\section*{The claim and its conventions}

\textbf{Student.} If a gas is supersaturated with respect to a solid, a wire of that solid should grow from it whatever its thickness. Why should there be a minimum diameter?

\textbf{Lecturer.} Supersaturation is measured against the bulk solid, whereas each new length of wire brings new sidewall with it. We shall find the resulting threshold twice, first from the Gibbs energy of the wire and then from the rates at which single units arrive and leave. Take InP grown from trimethylindium (TMI) and phosphine, with the premise that the solid exchanges matter with the gas through the single reaction
\begin{equation}
\mathrm{In(CH_3)_3(g)}+\mathrm{PH_3(g)}\rightleftharpoons\mathrm{InP(s)}+3\,\mathrm{CH_4(g)}.
\label{eq:reaction}
\end{equation}
The gas is an ideal reservoir: its temperature $T$ and its partial pressures at the wire stay fixed. A \emph{unit} is one formula unit, one In atom with one P atom. In the bulk solid it has the volume $\Omega$ and the chemical potential $\mu_s$. The driving force per unit is
\begin{equation}
\Delta\mu=\mu_g-\mu_s,\qquad
\mu_g=\mu_{\mathrm{TMI}}+\mu_{\mathrm{PH_3}}-3\mu_{\mathrm{CH_4}},
\label{eq:drive}
\end{equation}
so that positive $\Delta\mu$ favours deposition of bulk solid.

\textbf{Student.} With three gases involved, what do you call the supersaturation?

\textbf{Lecturer.} Each gas has $\mu_i=\mu_i^\circ(T)+k_BT\ln(p_i/p^\circ)$, where $p^\circ$ is the standard pressure, and we take $\mu_s$ to depend on $T$ alone. The pressures then enter Eq.~\eqref{eq:drive} through $k_BT\ln Q$, with $Q$ defined below. Let $Q_{\mathrm{eq}}$ be its value at coexistence with the bulk solid, where $\Delta\mu=0$. Subtracting that state gives
\begin{equation}
\Delta\mu=k_BT\ln S,\qquad S=\frac{Q}{Q_{\mathrm{eq}}},\qquad
Q=\frac{p_{\mathrm{TMI}}\,p_{\mathrm{PH_3}}}{p_{\mathrm{CH_4}}^{3}}.
\label{eq:S}
\end{equation}
The claim concerns a cylindrical wire that lengthens at fixed diameter $d$ and whose sidewall has the free energy $\gamma>0$ per unit area. For $\Delta\mu>0$, its growth requires
\begin{equation}
d>d_{\min}=\frac{4\gamma\Omega}{\Delta\mu}.
\label{eq:claim}
\end{equation}

\textbf{Student.} I would count atoms instead of formula units. Does that change the answer by a factor of two?

\textbf{Lecturer.} Per atom, both $\Omega$ and $\Delta\mu$ are halved and their ratio is unchanged. The two must refer to the same entity.

\section*{First route: the Gibbs energy of the wire}

\textbf{Lecturer.} Treat the wire as a stoichiometric, unstrained continuum of length $L$. Define its surface so that the enclosed volume is $\Omega$ times the number $N$ of units:
\begin{equation}
N=\frac{\pi d^2L}{4\Omega}.
\label{eq:N}
\end{equation}
Let $\gamma$ be independent of $d$ and $L$. Moving $N$ units from the gas into bulk solid changes the Gibbs energy by $-N\Delta\mu$, and the sidewall adds $\gamma\pi dL$. Collect everything that belongs to the tip and the foot in a term $G_{\mathrm{end}}(d)$, which we take to be independent of $L$. Up to a constant, the Gibbs energy of wire plus gas is
\begin{equation}
G=-\frac{\pi d^2L}{4\Omega}\,\Delta\mu+\pi dL\,\gamma+G_{\mathrm{end}}(d).
\label{eq:G}
\end{equation}
Lengthening by $\delta L$ adds $\delta N=\pi d^2\,\delta L/(4\Omega)$ units and the area $\pi d\,\delta L$. The new area per unit is the quotient, $4\Omega/d$, and therefore
\begin{equation}
\left(\frac{\partial G}{\partial N}\right)_{d}=-\Delta\mu+\frac{4\gamma\Omega}{d}.
\label{eq:slope}
\end{equation}
Write this slope as $\mu_w-\mu_g$, which defines the chemical potential $\mu_w$ of the lengthening wire. Then
\begin{equation}
\mu_w=\mu_s+\frac{4\gamma\Omega}{d}.
\label{eq:muw}
\end{equation}
By the second law, a spontaneous change at fixed temperature and pressure lowers $G$. Lengthening thus requires a negative slope in Eq.~\eqref{eq:slope}, or $\Delta\mu>4\gamma\Omega/d$. For $\Delta\mu>0$ this is Eq.~\eqref{eq:claim}, and for $\Delta\mu\le0$ no diameter satisfies it. At $d=d_{\min}$ the Gibbs energy does not depend on the length, and a thinner wire lowers it by getting shorter.

\textbf{Student.} I distrust the 4. A cylinder has one nonzero principal curvature, $2/d$. The Gibbs--Thomson relation multiplies the sum of the curvatures by $\gamma\Omega$, and that gives $2\gamma\Omega/d$.

\textbf{Lecturer.} Your value belongs to a different change of shape, in which units are laid on the sidewall. Vary $d$ at fixed $L$ in Eqs.~\eqref{eq:N} and \eqref{eq:G}. Now $\delta N=\pi dL\,\delta d/(2\Omega)$, while the sidewall area grows by $\pi L\,\delta d$, so
\begin{equation}
\left(\frac{\partial G}{\partial N}\right)_{L}=-\Delta\mu+\frac{2\gamma\Omega}{d}+\frac{2\Omega}{\pi dL}\,G_{\mathrm{end}}'(d).
\label{eq:radial}
\end{equation}
The last term vanishes as $L\to\infty$, and your result remains. Thickening a long wire creates half as much area per unit as lengthening it does.

\textbf{Student.} Then one body has two chemical potentials, and it cannot be in equilibrium.

\textbf{Lecturer.} It is not in equilibrium with respect to its shape. Subtracting Eq.~\eqref{eq:radial} from Eq.~\eqref{eq:slope} shows that moving one unit from the tip to the sidewall of a long wire lowers $G$ by $2\gamma\Omega/d$. It also follows that any gas able to lengthen a long wire has enough driving force to thicken it. The fixed diameter is therefore a separate premise: the sidewall neither takes up nor releases units during the time considered, while the tip does both.

\textbf{Student.} If everything happens at the tip, the tip should matter. Suppose it carries a liquid droplet, with its own surface tension and curvature.

\textbf{Lecturer.} Compare the wire before and after it has gained a length $\delta L$. If the droplet has the same size, shape and composition in both states, it has been translated and nothing else has happened to it. Its Gibbs energy is part of $G_{\mathrm{end}}$ and cancels in the difference. The net change is a slice of wire inserted behind the tip, so the $\gamma$ in Eq.~\eqref{eq:claim} is that of the sidewall against the gas.

\textbf{Student.} And if the wire has facets instead of a circular section?

\textbf{Lecturer.} Take a prism of cross-sectional area $A$, whose sides have widths $\ell_i$ and surface free energies $\gamma_i$. Lengthening it by $\delta L$ adds $A\,\delta L/\Omega$ units and the surface free energy $\sum_i\gamma_i\ell_i\,\delta L$. Hence
\begin{equation}
\mu_w-\mu_s=\frac{\Omega}{A}\sum_i\gamma_i\ell_i .
\label{eq:prism}
\end{equation}
Suppose that every side touches an inscribed circle of diameter $d$. The section then splits into triangles of base $\ell_i$ and height $d/2$, so $A=(d/4)\sum_i\ell_i$, and
\begin{equation}
\mu_w-\mu_s=\frac{4\bar\gamma\Omega}{d},\qquad
\bar\gamma=\frac{\sum_i\gamma_i\ell_i}{\sum_i\ell_i}.
\label{eq:mean}
\end{equation}
For a square or a regular hexagon, $d$ is the distance between opposite faces. In the limit of many sides we recover the circle, with $\bar\gamma$ the average of $\gamma$ around the circumference.

\section*{Second route: rates and bonds}

\textbf{Student.} You have assigned a Gibbs energy to the whole wire. A unit arriving at the tip responds to its neighbours, and it has no information about the diameter. Can you get the threshold from single events?

\textbf{Lecturer.} Yes, and we shall use neither Eq.~\eqref{eq:G} nor the second law. Take a model crystal with one unit on each site of a simple cubic lattice of spacing $a$, so that $\Omega=a^3$. Nearest neighbours are joined by a bond that takes the energy $\varphi>0$ to break. The wire lies along a cube axis and is a stack of identical layers with $M\ge2$ sites each.

The top layer fills one site at a time in a fixed order, and the next layer starts when it is full. At any moment two events are possible: the next unit attaches, or the unit added last detaches. Let $b_j$ be the number of bonds that the $j$th unit of a layer makes on arrival, which is also the number it breaks on leaving. The events are random and independent, with the rates
\begin{equation}
w=c_+\,p_{\mathrm{TMI}}\,p_{\mathrm{PH_3}},\qquad
u_j=c_-\,p_{\mathrm{CH_4}}^{3}\,e^{-b_j\varphi/k_BT}
\label{eq:rates}
\end{equation}
for attachment and detachment. This is mass action for reaction~\eqref{eq:reaction}, with coefficients $c_\pm(T)$ that are the same at all sites. The ratio of the rates is
\begin{equation}
\rho_j=\frac{u_j}{w}=\frac{1}{\sigma}\,e^{(3-b_j)\varphi/k_BT},\qquad
\sigma=\frac{c_+}{c_-}\,Q\,e^{3\varphi/k_BT}.
\label{eq:rho}
\end{equation}
For now $\sigma$ is an abbreviation for a quantity proportional to $Q$.

\textbf{Student.} The ratios differ from site to site. Some steps run forward and others backward, so I do not see how a single condition can result.

\textbf{Lecturer.} Solve for the steady state. Let $P_j$ be the probability that the unfinished layer holds $j$ units, with $j=0,\dots,M-1$. A full layer is the empty state of the next one, so the states form a ring, and all indexes are read modulo $M$. The net current from state $j-1$ to state $j$ is $J_j=wP_{j-1}-u_jP_j$, and $\mathrm{d}P_j/\mathrm{d}t=J_j-J_{j+1}$. In the steady state all the currents have a common value $J$. The wire then gains $MJ$ units, or $J$ layers, per unit time, and its mean growth velocity is $v=aJ$. Dividing the expression for the current by $w$ gives
\begin{equation}
P_j=\frac{J}{w}+\rho_{j+1}P_{j+1}.
\label{eq:recursion}
\end{equation}
Insert the same relation for $P_{j+1}$, then for $P_{j+2}$, and continue. After $M$ steps we are back at $P_j$:
\begin{equation}
P_j=\frac{J}{w}\,Z_j+R\,P_j,\qquad
Z_j=1+\sum_{m=1}^{M-1}\prod_{i=1}^{m}\rho_{j+i},\qquad
R=\prod_{i=1}^{M}\rho_i .
\label{eq:ring}
\end{equation}
The product $R$ runs once around the ring and is the same for every $j$. Summing over $j$ and using $\sum_jP_j=1$ gives
\begin{equation}
v=aw\,\frac{1-R}{\sum_{j=0}^{M-1}Z_j}.
\label{eq:velocity}
\end{equation}
Every $Z_j$ is positive. The wire therefore grows for $R<1$, is stationary for $R=1$ and shortens for $R>1$. That is your single condition.

\textbf{Student.} But $R$ contains all the $b_j$, and they depend on the filling order that you chose.

\textbf{Lecturer.} It contains their sum. Each bond that the layer adds is made once, when the later of its two partners arrives, so the sum is the same for every order. There are $M$ bonds to the layer below. Within the layer the $M$ units have $4M$ lateral sides. Let $E$ of these face outward, with no neighbour; the others are paired into $(4M-E)/2$ bonds. Thus
\begin{equation}
\sum_{j=1}^{M}b_j=M+\frac{4M-E}{2}=3M-\frac{E}{2},
\label{eq:bonds}
\end{equation}
and Eq.~\eqref{eq:rho} yields
\begin{equation}
\ln R=-M\ln\sigma+\frac{E\varphi}{2k_BT}.
\label{eq:R}
\end{equation}
This also identifies $\sigma$. As the cross-section becomes large in both directions, $E/M\to0$, and the stationary state $R=1$ moves to $\sigma=1$. That is coexistence with the bulk solid, where $Q=Q_{\mathrm{eq}}$. Since $\sigma$ is proportional to $Q$, we have $\sigma=Q/Q_{\mathrm{eq}}=S$. With Eq.~\eqref{eq:S}, the growth condition $R<1$ becomes
\begin{equation}
\Delta\mu>\frac{E\varphi}{2M}.
\label{eq:threshold}
\end{equation}
No single rate contains the diameter. It enters through the number of missing bonds per unit in a completed layer.

\textbf{Student.} I still see neither a surface energy nor a factor of 4.

\textbf{Lecturer.} Take a square section with $n$ sites along each edge, so that $d=na$, $M=n^2$ and $E=4n$. To check the bond count, fill it row by row. The first unit makes one bond, the other $2(n-1)$ units of the first row and first column make two each, and the remaining $(n-1)^2$ make three each. The total is $3n^2-2n$, in agreement with Eq.~\eqref{eq:bonds}.

Cleaving the crystal along a cube face breaks one bond per area $a^2$ and creates two surfaces, so that face has $\gamma=\varphi/(2a^2)$. The right side of Eq.~\eqref{eq:threshold} is then
\begin{equation}
\frac{E\varphi}{2M}=\frac{2\varphi}{n}
=\frac{2\,(2a^2\gamma)\,a}{d}=\frac{4\gamma\Omega}{d}.
\label{eq:square}
\end{equation}
Solving Eq.~\eqref{eq:threshold} for $d$ gives Eq.~\eqref{eq:claim} again.

\textbf{Student.} For a square. A circle drawn on your lattice is a staircase, and the length of that staircase tends to $4d$ instead of $\pi d$. That should spoil the coefficient.

\textbf{Lecturer.} Count it. Centre a circle of diameter $d$ on a site and keep the sites inside it. Each occupied row is an unbroken run with two exposed ends, and so is each column. The number of rows differs from $d/a$ by at most one, as does the number of columns, so $E=4d/a+O(1)$. The cells cut by the circle lie in a ring whose width is of order $a$, so $M=\pi d^2/(4a^2)+O(d/a)$. Therefore
\begin{equation}
\frac{E\varphi}{2M}=\frac{8\varphi a}{\pi d}\left[1+O\!\left(\frac{a}{d}\right)\right].
\label{eq:round}
\end{equation}
The staircase enters the surface energy too. A wall whose normal makes the angle $\theta$ with a lateral cube axis cuts, per unit area, $|\cos\theta|/a^2$ bonds of one direction and $|\sin\theta|/a^2$ of the other. Each cut bond contributes $\varphi/2$ to that wall. The average around the circumference is
\begin{equation}
\bar\gamma=\frac{\varphi}{2a^2}\,\frac{1}{2\pi}\int_0^{2\pi}\bigl(|\cos\theta|+|\sin\theta|\bigr)\,\mathrm{d}\theta=\frac{2\varphi}{\pi a^2}.
\label{eq:average}
\end{equation}
Hence $8\varphi a/(\pi d)=4\bar\gamma\Omega/d$. Your factor $4/\pi$ is contained in $\bar\gamma$, and for $d\gg a$ the count reproduces Eq.~\eqref{eq:mean}. For a circle 101 lattice spacings across, direct counting gives $E=$ 404 and $M=$ 8021. The threshold from Eq.~\eqref{eq:threshold} is then 0.9989 times $4\bar\gamma\Omega/d$.

\textbf{Student.} The first unit of each layer is held by a single bond. Should that barrier not raise the threshold?

\textbf{Lecturer.} It limits the speed. With $b_1=1$ we have $\rho_1=e^{2\varphi/k_BT}/S$, and the denominator of Eq.~\eqref{eq:velocity} exceeds $\rho_1$, because $Z_0$ contains that term. Since $1-R<1$, it follows that
\begin{equation}
v<aw\,S\,e^{-2\varphi/k_BT}.
\label{eq:bound}
\end{equation}
The sign of $v$, however, is that of $1-R$, and the weak binding of the first unit is already included in the sum~\eqref{eq:bonds}. Passing the threshold makes the velocity positive without guaranteeing any particular size for it.

\section*{A model wire in numbers}

\textbf{Student.} What diameters does this give?

\textbf{Lecturer.} Take $T=$ 690 K, so that $k_BT=$ 59.5 meV. For a model compound formed by reaction~\eqref{eq:reaction}, assume $\gamma=$ 0.8 J/m$^2$, independent of the gas composition, and assume $\Omega=$ 0.05 nm$^3$ per unit. The numbers that follow belong to this model and are not data for InP. Equations~\eqref{eq:S} and \eqref{eq:claim} combine to
\begin{equation}
d_{\min}=\frac{\lambda}{\ln S},\qquad \lambda=\frac{4\gamma\Omega}{k_BT},
\label{eq:lambda}
\end{equation}
with $\lambda=$ 16.8 nm. Three assumed supersaturations give these values:
\begin{center}
\begin{tabular}{ccc}
\hline
$S$ & $\Delta\mu$ (meV per unit) & $d_{\min}$ (nm)\\
\hline
2 & 41.2 & 24.2\\
10 & 137 & 7.29\\
100 & 274 & 3.65\\
\hline
\end{tabular}
\end{center}
Conversely, a wire of given diameter needs $S>e^{\lambda/d}$. For $d=$ 20 nm the chemical potential is raised by 49.9 meV per unit, and $S$ must exceed 2.32.

Which wires can lengthen at a given supersaturation? Only those above the upper curve, which shows $d_{\min}$ for the model compound at $T=$ 690 K: it rises steeply as $S$ approaches 1, passes $d=$ 20 nm at $S=$ 2.32, and falls only slowly at large $S$. The lower curve, half as high, is the threshold that Eq.~\eqref{eq:radial} would give for thickening a long wire if its sidewall could take up units.

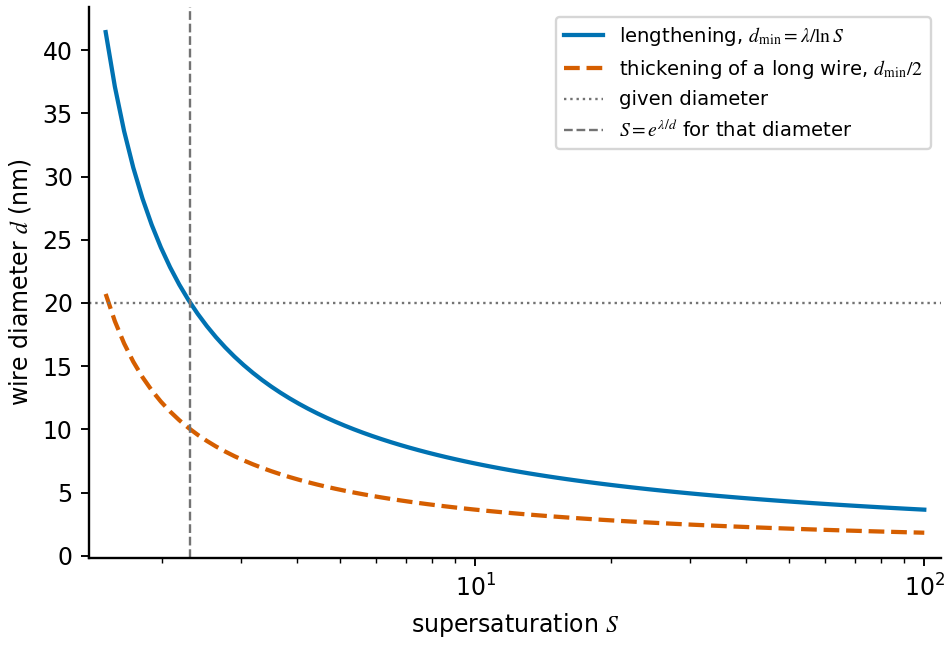

\textbf{Student.} Can I make a thinner wire grow by adding phosphine?

\textbf{Lecturer.} Yes, through the logarithm in Eq.~\eqref{eq:lambda}. Start from $S=$ 10 and double $p_{\mathrm{PH_3}}$ with the other partial pressures fixed. This doubles $S$ and lowers $d_{\min}$ from 7.29 nm to 5.61 nm. Doubling the methane pressure instead divides $S$ by 8 and raises $d_{\min}$ to 75.3 nm.

\textbf{Student.} On the lattice the diameter cannot vary continuously. Where does the threshold fall there?

\textbf{Lecturer.} The square wire with the same $\Omega$ and $\gamma$ has $a=\Omega^{1/3}=$ 0.368 nm and $\varphi=2a^2\gamma=$ 1.36 eV. At $S=$ 10, growth requires $n>2\varphi/\Delta\mu=$ 19.8. Equation~\eqref{eq:R} gives $\ln R=$ 35.0 for $n=$ 19, so that wire shortens. For $n=$ 20 it gives $\ln R=$ −9.25, so that wire grows. Their widths, 7.00 nm and 7.37 nm, lie on either side of the continuum value.

\section*{What each route assumes}

\textbf{Student.} I am not convinced that the routes are independent. Your detachment rates contain Boltzmann factors, which looks like thermodynamics put in by hand.

\textbf{Lecturer.} Those factors are a premise about single events, and they explain why the routes agree. Multiplying Eq.~\eqref{eq:R} by $k_BT$ gives $k_BT\ln R=-M\Delta\mu+E\varphi/2$. This is the bulk term plus the sidewall term that the first route assigns to one layer. In the second route that combination comes out of the steady-state solution, and neither derivation uses a result of the other.

They do share the statement of the problem. The gas is an ideal reservoir at fixed temperature and partial pressures, and reaction~\eqref{eq:reaction} is its one channel of exchange with the solid. The solid is stoichiometric and has the same structure and the same volume per unit as the bulk phase that defines $\Delta\mu$. The cross-section stays fixed while the wire lengthens.

\textbf{Student.} What does the first route need beyond that?

\textbf{Lecturer.} It needs the Gibbs energy to split into a volume term, a sidewall term and an end term, as in Eq.~\eqref{eq:G}. The volume term contains no strain energy, $\gamma$ does not depend on the diameter, and the ends keep their state as the length changes. It then applies the second law. It assumes no lattice, bond model or rate law, and its $\gamma$ is a free energy that may include surface entropy. In return it gives no velocity: it shows that $d>d_{\min}$ is necessary for growth.

\textbf{Student.} And the second?

\textbf{Lecturer.} It needs a simple cubic lattice with additive nearest-neighbour bonds, layers that fill one after another in a fixed order, the rate law~\eqref{eq:rates} and a steady state. It takes no surface free energy as an input. The quantity $\gamma$ appears at the end as the energy of the missing bonds per unit area of a sidewall with a fixed configuration. Equation~\eqref{eq:threshold} holds for any cross-section of this model. It takes the form $\Delta\mu>4\gamma\Omega/d$ for a square of any $n\ge2$, and for a circle, with $\bar\gamma$ in place of $\gamma$, when $d\gg a$. These more specific premises also deliver the velocity~\eqref{eq:velocity}, so within the lattice model Eq.~\eqref{eq:threshold} is sufficient as well as necessary for a positive mean growth velocity.